\section*{Leakage-free synchronisation of exchange-coupled singlet-triplet qubits}

\subsection*{Premises and conventions}

I take four dots in a row, numbered 1 to 4, with one electron in each. Every electron stays in its dot and in one fixed orbital and valley state, so its spin is the only dynamical variable. Dots 1 and 2 form qubit $A$, and dots 3 and 4 form qubit $B$. The spin operators $\mathbf S_i$ are dimensionless, with $S_i^z=\pm\frac12$ for $\uparrow$ and $\downarrow$. All local magnetic fields point along $z$, and $E_i$ is the Zeeman splitting of dot $i$.

The exchange inside each qubit is off. The exchange between dots 2 and 3 is a square pulse: it equals a constant $J>0$ for $0<t<T$ and vanishes otherwise. During the pulse the Hamiltonian is therefore constant:
\begin{equation}
H=J\left(\mathbf S_2\cdot\mathbf S_3-\tfrac14\right)+\sum_{i=1}^{4}E_iS_i^z,
\qquad D=E_2-E_3 .
\label{eq:H}
\end{equation}

The code space holds the states in which each pair has zero spin projection. Writing the spins in the order of their dots, I label its basis by $|jk\rangle$, with $j$ for qubit $A$ and $k$ for qubit $B$:
\begin{equation}
|00\rangle=\uparrow\downarrow\uparrow\downarrow,\quad
|01\rangle=\uparrow\downarrow\downarrow\uparrow,\quad
|10\rangle=\downarrow\uparrow\uparrow\downarrow,\quad
|11\rangle=\downarrow\uparrow\downarrow\uparrow .
\label{eq:code}
\end{equation}
The singlet and the unpolarised triplet of a pair are the combinations $(\uparrow\downarrow\mp\downarrow\uparrow)/\sqrt2$. They span the same two-dimensional space as $\uparrow\downarrow$ and $\downarrow\uparrow$, and a rotation of one qubit connects the two bases. Equivalence up to single-qubit gates can therefore be decided in the basis (\ref{eq:code}).

The claim to prove is this. For $T=\pi\hbar/J$, the final leakage vanishes for every code-space input if and only if $|D|/J=\sqrt{4n^2-1}$ with $n=1,2,\dots$, and the resulting gate is then locally equivalent to controlled-$Z$.

\subsection*{Reduction to a two-level problem}

Spins 1 and 4 enter (\ref{eq:H}) through their Zeeman terms alone. These commute with the rest of $H$, so spins 1 and 4 keep their orientation and contribute phases. What remains is the pair 2,3. I write
\begin{equation}
\mathbf S_2\cdot\mathbf S_3=S_2^zS_3^z+\tfrac12\left(S_2^+S_3^-+S_2^-S_3^+\right).
\end{equation}
On $\uparrow\uparrow$ and $\downarrow\downarrow$ this operator gives $\frac14$, so the exchange term in $H$ vanishes there. On the antiparallel states the diagonal part gives $-\frac14$, and the flip-flop part exchanges the two states with amplitude $\frac12$. In the ordered basis $(\uparrow\downarrow,\downarrow\uparrow)$ of spins 2 and 3 the Hamiltonian is thus
\begin{equation}
H_{\rm a}=-\frac J2+\frac12\left(J\sigma_x+D\sigma_z\right).
\label{eq:block}
\end{equation}

I define
\begin{equation}
\Omega=\sqrt{J^2+D^2},\qquad \varphi(t)=\frac{\Omega t}{2\hbar},\qquad
K=\frac{J\sigma_x+D\sigma_z}{\Omega}.
\end{equation}
Since $\sigma_x$ and $\sigma_z$ anticommute and each squares to one, $K^2=1$. The exponential series then splits into even and odd powers of $K$:
\begin{equation}
e^{-iH_{\rm a}t/\hbar}=e^{iJt/2\hbar}\left(\cos\varphi-iK\sin\varphi\right).
\label{eq:prop}
\end{equation}

\subsection*{Leakage}

In $|01\rangle$ and $|10\rangle$ spins 2 and 3 are parallel, so these states acquire phases and do not leak. In $|00\rangle$ and $|11\rangle$ they are antiparallel, and a flip-flop gives
\begin{equation}
|00\rangle\to\;\uparrow\uparrow\downarrow\downarrow,\qquad
|11\rangle\to\;\downarrow\downarrow\uparrow\uparrow .
\end{equation}
Both final states have polarised pairs and lie outside the code space. The off-diagonal element of (\ref{eq:prop}) gives the probability of each transition:
\begin{equation}
p(t)=\frac{J^2}{J^2+D^2}\sin^2\varphi(t).
\label{eq:p}
\end{equation}
The two leaked states are orthogonal. An input $\sum c_{jk}|jk\rangle$ therefore leaks with probability $p\,(|c_{00}|^2+|c_{11}|^2)$. This vanishes for every input if and only if $p=0$, which means $\sin\varphi=0$.

\subsection*{Entangling phase}

A flip-flop leads out of the code space, so the part of the propagator inside it is diagonal. I call its elements $u_{jk}$. With the Zeeman phases of all four spins they are
\begin{align}
u_{00}&=e^{-i(E_1-E_4)t/2\hbar}\,e^{iJt/2\hbar}\left(\cos\varphi+\frac{iD}{\Omega}\sin\varphi\right),\\
u_{11}&=e^{+i(E_1-E_4)t/2\hbar}\,e^{iJt/2\hbar}\left(\cos\varphi-\frac{iD}{\Omega}\sin\varphi\right),\\
u_{01}&=e^{-i(E_1-E_2-E_3+E_4)t/2\hbar},\qquad u_{10}=u_{01}^{*}.
\end{align}
In the following ratio the Zeeman phases of spins 1 and 4 cancel, and $u_{01}u_{10}=1$. With $\cos^2\varphi+(D^2/\Omega^2)\sin^2\varphi=1-p$ I get
\begin{equation}
\frac{u_{00}u_{11}}{u_{01}u_{10}}=e^{iJt/\hbar}\,(1-p).
\label{eq:ratio}
\end{equation}
When $p=0$ this is a pure phase factor $e^{i\chi}$ with $\chi=Jt/\hbar$.

When $p=0$ all four $u_{jk}$ have unit modulus. I then define the phases $\alpha$ and $\beta$ by $e^{i\alpha}=u_{10}/u_{00}$ and $e^{i\beta}=u_{01}/u_{00}$. Comparing the four diagonal elements one by one gives
\begin{equation}
U=u_{00}\,
\mathrm{diag}(1,e^{i\alpha})_A\otimes\mathrm{diag}(1,e^{i\beta})_B\;
\mathrm{diag}(1,1,1,e^{i\chi}).
\label{eq:factor}
\end{equation}
The first three factors are a global phase and two single-qubit phase gates. The last factor is controlled-$Z$ when $e^{i\chi}=-1$. The shortest positive time that achieves this is
\begin{equation}
T=\frac{\pi\hbar}{J}.
\label{eq:T}
\end{equation}

\subsection*{Synchronisation}

The two requirements now have to hold at the same instant. At $t=T$ the angle is $\varphi(T)=\pi\Omega/2J$. Hence $\sin\varphi(T)=0$ if and only if $\Omega=2nJ$ with integer $n$. Because $\Omega\ge J>0$, the integer satisfies $n\ge1$. Squaring gives $J^2+D^2=4n^2J^2$, that is
\begin{equation}
\boxed{\;\frac{|D|}{J}=\sqrt{4n^2-1},\qquad n=1,2,\dots\;}
\label{eq:sync}
\end{equation}
Every step can be reversed, so (\ref{eq:sync}) is necessary and sufficient for zero final leakage at $T$. Equations (\ref{eq:factor}) and (\ref{eq:T}) then give local equivalence to controlled-$Z$. The sign of $D$ is free, since $p$ depends on $D^2$.

For the correction gates I insert $\cos\varphi(T)=(-1)^n$ into $u_{00}$ and find, modulo $2\pi$,
\begin{align}
\alpha&=\frac{T}{\hbar}\left(E_1-\frac{E_2+E_3}{2}\right)-\frac\pi2-n\pi,\\
\beta&=\frac{T}{\hbar}\left(\frac{E_2+E_3}{2}-E_4\right)-\frac\pi2-n\pi .
\end{align}
Phase gates $\mathrm{diag}(1,e^{-i\alpha})$ on $A$ and $\mathrm{diag}(1,e^{-i\beta})$ on $B$ turn $U$ into controlled-$Z$ up to a global phase.

The code space is left and re-entered during the pulse. At synchronisation (\ref{eq:p}) reads $p(t)=\sin^2(n\pi t/T)/4n^2$. It runs through $n$ full cycles with peak value $1/4n^2$.

$|D|/J$ is varied in the figure at fixed $J$ and $T=\pi\hbar/J$, and the curves show the final leakage probability $p(T)$ from $|00\rangle$ and the peak value of $p(t)$ during the pulse. The final leakage touches zero only at the marked synchronisation points, while the peak stays finite there and falls from one point to the next.

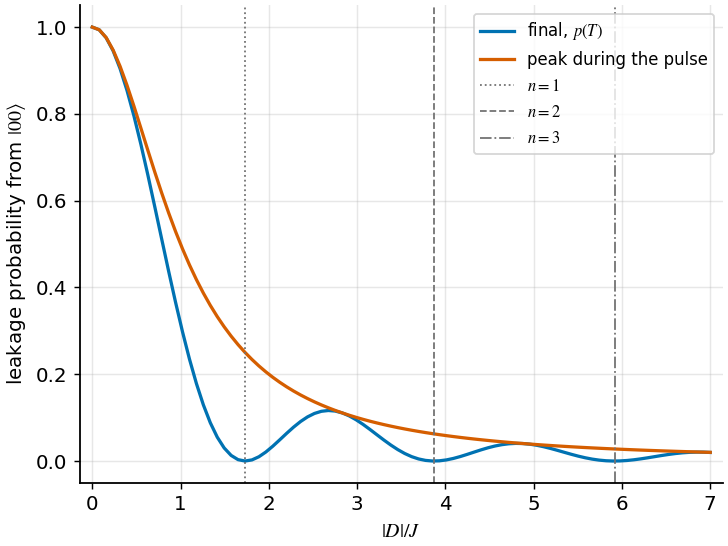

\subsection*{Response to an exchange error}

I keep $D$ and $T$ at their synchronised values and replace $J$ by $J(1+\varepsilon)$. Then
\begin{equation}
\Omega'=J\sqrt{4n^2+2\varepsilon+\varepsilon^2}
=2nJ\left(1+\frac{\varepsilon}{4n^2}+O(\varepsilon^2)\right),
\end{equation}
so the final angle is $n\pi+\pi\varepsilon/4n+O(\varepsilon^2)$. The prefactor of (\ref{eq:p}) is $1/4n^2+O(\varepsilon)$, and therefore
\begin{equation}
p'(T)=\left(\frac{\pi\varepsilon}{8n^2}\right)^2+O(\varepsilon^3).
\label{eq:err}
\end{equation}
By (\ref{eq:ratio}) the phase of the ratio becomes $\pi(1+\varepsilon)$. The leakage is thus of second order in the exchange error, while the entangling phase is off by $\pi\varepsilon$, which is of first order.

\subsection*{Illustration: a four-dot Si/SiGe array at $n=1$}

I treat a model array with an assumed exchange $J/h=$ 10 MHz and an assumed $g$ factor of 2, equal in dots 2 and 3. Equation (\ref{eq:T}) gives a pulse of $T=$ 50 ns. For $n=1$ the condition (\ref{eq:sync}) is $D/J=\sqrt3$, so $D/h=$ 17.3 MHz. With $D=g\mu_B(B_2-B_3)$ this corresponds to a field difference of 0.619 mT between dots 2 and 3.

Starting from $|00\rangle$, the population outside the code space peaks at $1/4$ after 25 ns and returns to zero at the end of the pulse. For an assumed exchange error of 1 percent, (\ref{eq:p}) gives a final leakage probability of 1.58 × 10⁻⁵ from $|00\rangle$, and the leading term in (\ref{eq:err}) gives 1.54 × 10⁻⁵. The entangling phase is then off by 0.0314 rad.